\section*{Square-root resolution law at fixed depth of focus}

\subsection*{Statement}

A projection exposure at wavelength $\lambda$ and numerical aperture $\mathrm{NA}$ prints the half-pitch $w$ and has, at small aperture, the depth of focus $\mathrm{DOF}$:
\begin{equation}
w=\frac{k_1\lambda}{\mathrm{NA}},\qquad \mathrm{DOF}=\frac{k_2\lambda}{\mathrm{NA}^2}.
\label{eq:premises}
\end{equation}
The depth of focus is the total focus range, measured in an image space of refractive index 1. The factors $k_1$ and $k_2$ are held independent of $\lambda$ and $\mathrm{NA}$. If a depth of at least $D$ is required and the lens can reach the aperture $\mathrm{NA}_D$, the smallest printable half-pitch is
\begin{equation}
w_D=k_1\sqrt{\frac{\lambda D}{k_2}},\qquad \mathrm{NA}_D=\sqrt{\frac{k_2\lambda}{D}}.
\label{eq:law}
\end{equation}
At fixed $D$, $k_1$ and $k_2$, the half-pitch therefore scales as $\sqrt{\lambda}$.

For a finite aperture angle $\theta$, with $\mathrm{NA}=\sin\theta$, the depth is defined by a path criterion: at the edge of the focus range, a distance $D/2$ from best focus, the axial and marginal rays differ in path by $k_2\lambda/4$. Let $A\le 1$ be the largest aperture of the lens, and let
\begin{equation}
q=\frac{k_2\lambda}{D},\qquad q_c=2\left(1-\sqrt{1-A^2}\right).
\label{eq:q}
\end{equation}
Then the smallest half-pitch is
\begin{equation}
w_{\min}=
\begin{cases}
\dfrac{k_1\sqrt{\lambda D/k_2}}{\sqrt{1-q/4}}, & q<q_c\quad\text{(depth-limited)},\\[3ex]
\dfrac{k_1\lambda}{A}, & q\ge q_c\quad\text{(aperture-limited)}.
\end{cases}
\label{eq:full}
\end{equation}
The first line tends to the square-root law \eqref{eq:law} as $q\to0$.

\subsection*{Numbers for KrF exposure}

The wavelength is 248 nm and the required depth is 500 nm. The model uses the assumed values $k_1=0.4$, $k_2=1$ and $A=0.8$. They give $q=0.496$ and $q_c=0.800$, so the exposure is depth-limited. The square-root law gives $\mathrm{NA}_D=0.704$ and $w_D=141$ nm. With the path criterion, the aperture is 0.659 and the half-pitch is 150 nm.

The table gives the exponents of $w_{\min}$ in each parameter. Those on the depth-limited side are the limits for $q\to0$. Each crossover is found by varying one parameter and holding the others at the values above.

\begin{center}
\begin{tabular}{lccll}
Parameter & Depth-limited & Aperture-limited & Crossover & Depth-limited side\\
\hline
$\lambda$ & $1/2$ & $1$ & 400 nm & below\\
$D$ & $1/2$ & $0$ & 310 nm & above\\
$k_2$ & $-1/2$ & $0$ & 1.61 & below\\
$A$ & $0$ & $-1$ & 0.659 & above\\
$k_1$ & $1$ & $1$ & none & --
\end{tabular}
\end{center}

Changing the required depth at the same wavelength gives the following values.

\begin{center}
\begin{tabular}{cccl}
$D$ (nm) & $\mathrm{NA}$ used & $w_{\min}$ (nm) & Limit\\
\hline
250 & 0.8 & 124 & aperture\\
500 & 0.659 & 150 & depth\\
1000 & 0.482 & 206 & depth
\end{tabular}
\end{center}

Halving the wavelength at the original depth multiplies the half-pitch by 0.707 in the square-root law and by 0.683 in \eqref{eq:full}. At fixed aperture the factor would be $1/2$, but the depth would also be halved. Restoring the depth requires a smaller aperture, which gives back part of the gain.

The change from the depth-limited to the aperture-limited line of \eqref{eq:full} is plotted against wavelength, together with the square-root law \eqref{eq:law}, for $D=500$ nm, $k_1=0.4$, $k_2=1$ and $A=0.8$. The two curves merge at short wavelength and separate as $\lambda$ grows. At 400 nm the half-pitch $w_{\min}$ has a kink, beyond which it rises in proportion to $\lambda$ and leaves the square-root law further below.

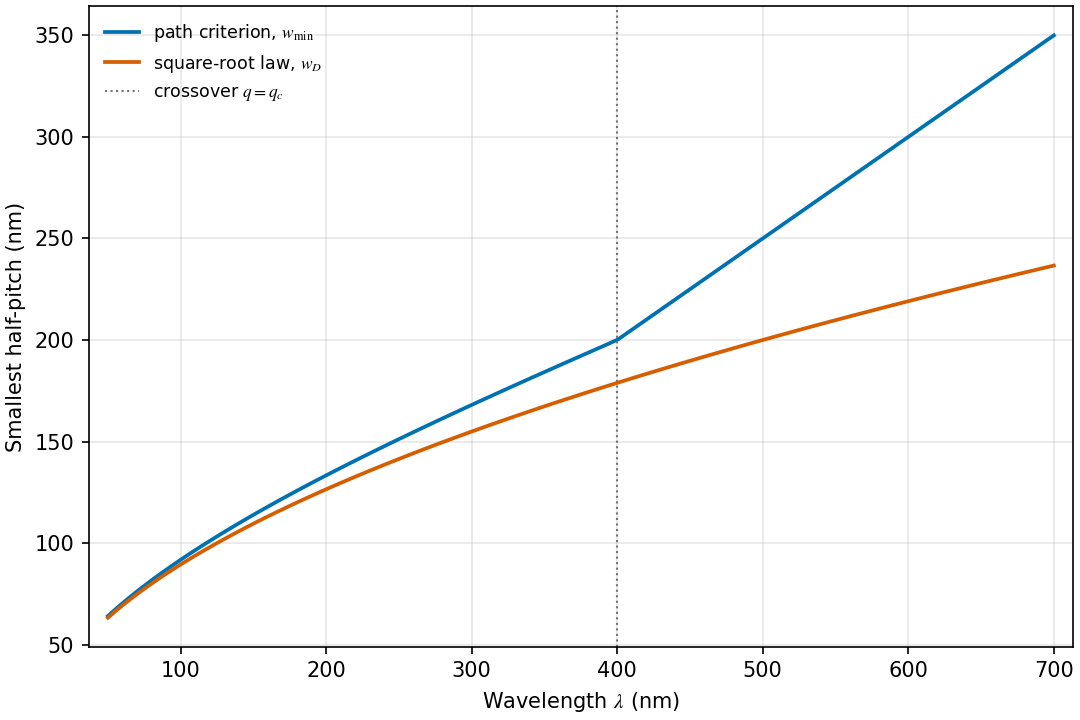

\subsection*{Proof}

\textbf{Small aperture.} By \eqref{eq:premises}, $\mathrm{DOF}\ge D$ is equivalent to $\mathrm{NA}\le\sqrt{k_2\lambda/D}$. Since $w$ falls as $\mathrm{NA}$ rises, the smallest half-pitch lies at equality. Substitution gives \eqref{eq:law}.

\textbf{Finite aperture.} Take a converging wavefront of radius $r$ centred on best focus, and a point on the axis a distance $z$ beyond that focus. The path to this point from the wavefront at angle $\theta$ is
\begin{equation}
\sqrt{r^2+2rz\cos\theta+z^2}\;\longrightarrow\; r+z\cos\theta\qquad(r\to\infty),
\label{eq:path}
\end{equation}
where the arrow means that the difference of the two sides tends to zero. The axial path is $r+z$, so the path difference is $z(1-\cos\theta)$. Setting $z=D/2$ and applying the criterion gives
\begin{equation}
\frac{D}{2}(1-\cos\theta)=\frac{k_2\lambda}{4}
\quad\Longrightarrow\quad
\cos\theta=1-\frac q2 .
\label{eq:angle}
\end{equation}
For small $\theta$, $1-\cos\theta\to\theta^2/2$ and $\mathrm{NA}\to\theta$, which recovers the depth in \eqref{eq:premises}. In general,
\begin{equation}
\mathrm{NA}^2=1-\left(1-\frac q2\right)^2=q\left(1-\frac q4\right).
\label{eq:na}
\end{equation}
Insertion into $w=k_1\lambda/\mathrm{NA}$ gives the first line of \eqref{eq:full}.

On $0<\theta\le\pi/2$, both the available depth and $w$ fall as $\theta$ rises. The best angle is thus the largest one allowed by both the depth and the lens. The limits coincide when $\cos\theta=\sqrt{1-A^2}$, which gives $q=q_c$. For $q\ge q_c$ the full lens aperture meets the depth requirement, and the second line follows.

\subsection*{Dimensional analysis}

The problem contains two input lengths, $\lambda$ and $D$, and the pure numbers $k_1$, $k_2$ and $A$. Hence $w_{\min}/\lambda$ depends on $D/\lambda$ and these numbers. The factor $k_1$ multiplies the half-pitch, and $k_2$ enters through \eqref{eq:angle}, so
\begin{equation}
\frac{w_{\min}}{\lambda}=k_1F(q,A).
\label{eq:dimension}
\end{equation}
Dimensions alone permit any power law $w\propto\lambda^aD^{1-a}$. The small-aperture depth relation fixes $F=q^{-1/2}$ and thus $a=1/2$.

\subsection*{Limits and leading corrections}

\textbf{Small $q$: short wavelength, large depth or small $k_2$.} Expansion of the first line of \eqref{eq:full} gives
\begin{equation}
w_{\min}=k_1\sqrt{\frac{\lambda D}{k_2}}\left[1+\frac{k_2\lambda}{8D}+O(q^2)\right].
\label{eq:small}
\end{equation}
For the KrF case the leading correction is 6.20\%, and the full correction is 6.84\%. The full correction stays within a relative tolerance $\varepsilon$ in the depth-limited regime when
\begin{equation}
D\ge\frac{k_2\lambda}{4\left[1-(1+\varepsilon)^{-2}\right]}.
\label{eq:tolerance}
\end{equation}
For $\varepsilon=0.05$ this bound is 667 nm.

\textbf{Local exponents.} Differentiating the logarithm of the depth-limited half-pitch gives
\begin{equation}
\frac{\partial\ln w_{\min}}{\partial\ln\lambda}=\frac{2}{4-q},\qquad
\frac{\partial\ln w_{\min}}{\partial\ln D}=\frac{2-q}{4-q}.
\label{eq:exponents}
\end{equation}
Their sum is 1, as \eqref{eq:dimension} requires. The wavelength exponent is 0.571 in the KrF case. It exceeds $1/2$ at every finite $q$ in the depth-limited regime.

\textbf{Large $q$: long wavelength, small depth or large $k_2$.} Once $q\ge q_c$, the half-pitch is $k_1\lambda/A$ and has no correction in $D$ or $k_2$. Let $D_c=k_2\lambda/q_c$ and $C=\sqrt{1-A^2}$. Just above $D_c$, the second exponent in \eqref{eq:exponents} gives, to first order,
\begin{equation}
w_{\min}\simeq\frac{k_1\lambda}{A}\left[1+\frac{C}{1+C}\left(\frac{D}{D_c}-1\right)\right].
\label{eq:near}
\end{equation}
For $A=1$ the linear term vanishes. Equation \eqref{eq:na} then gives the leading relative correction $(1-q/2)^2/2$ as $q\to2$ from below.

\textbf{Lens aperture.} For small $A$, the crossover expands as
\begin{equation}
q_c=A^2+\frac{A^4}{4}+O(A^6).
\label{eq:crossover}
\end{equation}
The first term is the crossover of the small-aperture relations. As $A\to1$, $q_c\to2$, with the leading deficit $2\sqrt{2(1-A)}$. In the depth-limited regime, a further increase in $A$ leaves $w_{\min}$ unchanged with the other parameters fixed.

\textbf{The factor $k_1$.} The half-pitch is proportional to $k_1$ in both regimes. With the other parameters fixed, $k_1$ has no crossover and no correction to this proportionality.